# Heat lost beneath the package: one assumption in the board resistance

A round package of radius $a$ sits at the centre of a round board of radius $b$. The board has sheet conductance $kt$ and loses heat to the air with coefficient $h$ on each face. With loss within the footprint set to zero, the board resistance is

$$R_0=\frac{K_0(ma)\,I_1(mb)+I_0(ma)\,K_1(mb)}{2\pi kt\,ma\,\left[K_1(ma)\,I_1(mb)-I_1(ma)\,K_1(mb)\right]},\qquad m^2=\frac{2h}{kt}.$$

The premises are steady state, axial symmetry, a temperature that is uniform through the board's thickness, uniform $kt$ and $h$, and no heat flow through the outer edge. The comments below follow the footprint assumption from its place in the derivation to its cost on a server board.

## "Board resistance": which temperature, which heat?

Let $\theta(r)$ be the board's temperature rise above the air. The resistance is $R=\theta_a/Q$, where $\theta_a=\theta(a)$ is the rise at the rim of the footprint and $Q$ is the heat that enters the board from the package. Heat that leaves the package by its top is not part of $Q$. The symbol $R_0$ denotes the result above, and $R$ the resistance with footprint loss included.

## "$I_1(mb)$ and $K_1(mb)$": where do the weights come from?

Outside the footprint, a ring of board gains heat by conduction and loses it from two faces:

$$\frac{kt}{r}\frac{d}{dr}\left(r\frac{d\theta}{dr}\right)=2h\theta .$$

Its solutions are $I_0(mr)$ and $K_0(mr)$, with $I_0'=I_1$ and $K_0'=-K_1$. The combination

$$\theta=A\left[K_1(mb)\,I_0(mr)+I_1(mb)\,K_0(mr)\right]$$

has zero slope at $r=b$, as the insulated edge demands. The heat that crosses the rim outward is

$$Q_a=-2\pi a\,kt\,\theta'(a)=2\pi kt\,ma\,A\left[K_1(ma)I_1(mb)-I_1(ma)K_1(mb)\right].$$

The bracket is positive for $b>a$, since $I_1$ rises and $K_1$ falls with its argument. Division gives $\theta_a/Q_a=R_0$.

## "Neglecting loss within the footprint": the step that uses it

The fin solution yields $\theta_a/Q_a$, whereas the resistance is defined as $\theta_a/Q$. The assumption enters when $Q_a$ is replaced by $Q$. The solution outside the footprint does not use it, so $\theta_a=R_0Q_a$ survives when the assumption is dropped. Hence

$$\frac{R}{R_0}=\frac{Q_a}{Q}.$$

The fractional drop in resistance equals the fraction of the heat that leaves beneath the package. The neglect therefore overstates the resistance whenever the footprint is warmer than the air.

## "Both faces": how many faces count under the package?

One. The package covers the upper face of the footprint, and the heat exchanged there is already counted in $Q$. The lower face remains exposed. Give it a coefficient $h_f$ of its own, to be set equal to $h$ at the end.

The separate symbol matters for the expansion. $R_0$ itself depends on $h$ through $m$, so an expansion in $h$ would disturb the fin outside as well. An expansion in $h_f$ at fixed $h$ isolates the footprint loss. Its dimensionless parameter is

$$\beta=\frac{h_fa^2}{kt}.$$

## "First correction": from a heat balance

Let $\bar\theta$ be the area average of $\theta$ over the footprint. The heat balance of the disc $r<a$ reads

$$Q_a=Q-\pi a^2h_f\,\bar\theta .$$

The loss term already carries a factor $h_f$, so to first order $\bar\theta$ may be taken from the problem without footprint loss. Let the package deliver its heat uniformly over the footprint. Then

$$\frac{kt}{r}\frac{d}{dr}\left(r\frac{d\theta}{dr}\right)=-\frac{Q}{\pi a^2},\qquad
\theta=\theta_a+\frac{Q}{4\pi kt}\left(1-\frac{r^2}{a^2}\right).$$

The average of $1-r^2/a^2$ over the disc is $1/2$. With $\theta_a=R_0Q$ at this order,

$$\bar\theta=Q\left(R_0+\frac{1}{8\pi kt}\right).$$

Insertion in the heat balance gives the first correction:

$$R=R_0(1-\delta)+O(h_f^2),\qquad \delta=\beta\left(\pi kt\,R_0+\frac18\right).$$

The first part of $\delta$ is the loss that the footprint would have at its rim temperature. The second part arises because the interior is warmer than the rim.

## "Package of radius $a$": does it matter where the heat enters?

Without footprint loss, it does not. All of $Q$ must cross the rim, whatever its distribution inside, and $R_0$ follows. With footprint loss, the distribution matters through $\bar\theta$.

Take heat $Q$ that enters on a ring of radius $\rho a$, with $0<\rho\le1$. Without loss, the disc inside the ring is isothermal, and outside the ring the excess over the rim is $(Q/2\pi kt)\ln(a/r)$. The area average of the excess is

$$\frac{Q}{2\pi kt}\left[\rho^2\ln\frac1\rho+\int_\rho^1 2s\ln\frac1s\,ds\right]=\frac{Q}{4\pi kt}\,(1-\rho^2).$$

Any axially symmetric input is a sum of rings. So the number $1/8$ generalises to

$$\delta=\beta\,(\pi kt\,R_0+c),\qquad c=\frac{1-\langle\rho^2\rangle}{4},$$

where $\langle\rho^2\rangle$ is weighted by the heat input. Uniform input has $\langle\rho^2\rangle=1/2$ and returns $c=1/8$. Input at the rim gives $c=0$, and input concentrated towards the centre gives $c\to1/4$. If heat enters the board everywhere and is drawn out nowhere in the footprint, $c$ lies between these two limits.

## "To first order": what does the full solution say?

For uniform input, the footprint equation with loss can be solved without an expansion. With $x=\sqrt\beta$, the solution that is finite at the centre is

$$\theta=\frac{Q}{\pi a^2h_f}+C\,I_0(xr/a).$$

At the rim, temperature and radial heat flow are continuous, because a uniform input has no line source there. The flow condition is

$$-2\pi kt\,x\,C\,I_1(x)=\frac{\theta_a}{R_0}.$$

Elimination of $C$, with $\pi a^2h_f=\pi kt\,\beta$, gives

$$\frac1R=\pi a^2h_f+\frac{1}{R_0}\,\frac{x\,I_0(x)}{2I_1(x)} .$$

The series of the last factor starts as

$$\frac{x\,I_0(x)}{2I_1(x)}=1+\frac{\beta}{8}-\frac{\beta^2}{192}+\dots$$

so that

$$\frac{R_0}{R}=1+\delta-\frac{\beta^2}{192}+\dots$$

The first correction is thus recovered. The series also shows that $R_0/(1+\delta)$ keeps the first-order term and misses the second-order one by the small coefficient $1/192$ alone. In a compact model, this form is a conductance $\delta/R_0$ placed in parallel with $R_0$.

## "Twelve-layer board in forced air": how large is it?

The layers conduct in parallel along the board, so their sheet conductances add. The following values define a model board and are all assumed:

| Quantity | Assumed value |
|---|---|
| sheet conductance per layer, with its share of dielectric | 0.008 W/K |
| coefficient $h$ on each exposed face, with $h_f=h$ | 30 W/(m² K) |
| package radius $a$ | 30 mm |
| board radius $b$ | 150 mm |
| heat $Q$ from processor to board | 20 W |

Twelve layers give $kt=$ 0.0960 W/K. It follows that $m=$ 25 m⁻¹, $ma=$ 0.750, $mb=$ 3.75 and $\beta=$ 0.281. The resistance without footprint loss is $R_0=$ 1.43 K/W.

For uniform input, the rim-temperature part of $\delta$ is 12.1 % and the interior part is 3.52 %. Their sum is the first correction, a drop of 15.6 %. The results compare as follows:

| Treatment of the footprint | Resistance in K/W | Rim rise in K |
|---|---|---|
| no loss, $R_0$ | 1.43 | 28.6 |
| first order, $R_0(1-\delta)$ | 1.21 | 24.1 |
| parallel form, $R_0/(1+\delta)$ | 1.24 | 24.7 |
| full solution | 1.24 | 24.7 |

The full drop is 13.5 %, somewhat less than the first-order value. By the heat balance, this is also the share of $Q$ that leaves through the underside of the footprint, namely 2.70 W. The neglect overstates the rim rise of this model by 3.85 K.

The place of heat entry changes the first correction as well. It is 12.1 % for input at the rim and approaches 19.1 % for input at the centre.

The first-order expansion in $h_f$ is plotted against the full solution as the package radius varies, for uniform input with $h_f=h=$ 30 W/(m² K), $kt=$ 0.0960 W/K and $b=$ 150 mm. Both drops grow with the radius. They nearly coincide for small packages, while for larger ones the first-order value runs increasingly above the full drop.

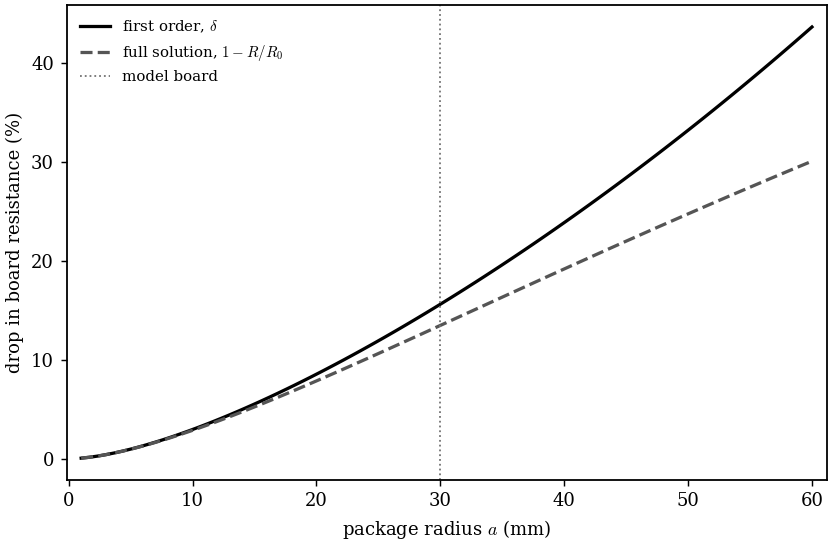

## "$ma$": which boards make the correction small?

With $h_f=h$, $\beta=(ma)^2/2$. Since $kt\,R_0$ depends on $ma$ and $mb$ alone, so does $\delta$ for a given $c$. Raising $h$ and $kt$ by the same factor changes $R_0$ but leaves the fractional correction as it was.

For a wide board, $mb\to\infty$, the result reduces to $\pi kt\,R_0=K_0(ma)/[2ma\,K_1(ma)]$. For small $ma$, $K_0(ma)\to\ln(2/ma)-\gamma$ and $ma\,K_1(ma)\to1$, where $\gamma$ is Euler's constant. Then

$$\delta\to\frac{(ma)^2}{4}\left[\ln\frac{2}{ma}-\gamma+2c\right].$$

The correction vanishes as $ma\to0$, though more slowly than the footprint area because of the logarithm. In the same limit the logarithm outgrows $2c$, so the distribution of the heat input loses its share in the correction. The condition for neglecting footprint loss is therefore $\delta\ll1$, which a wide board meets when the package radius is small compared with the decay length $1/m$.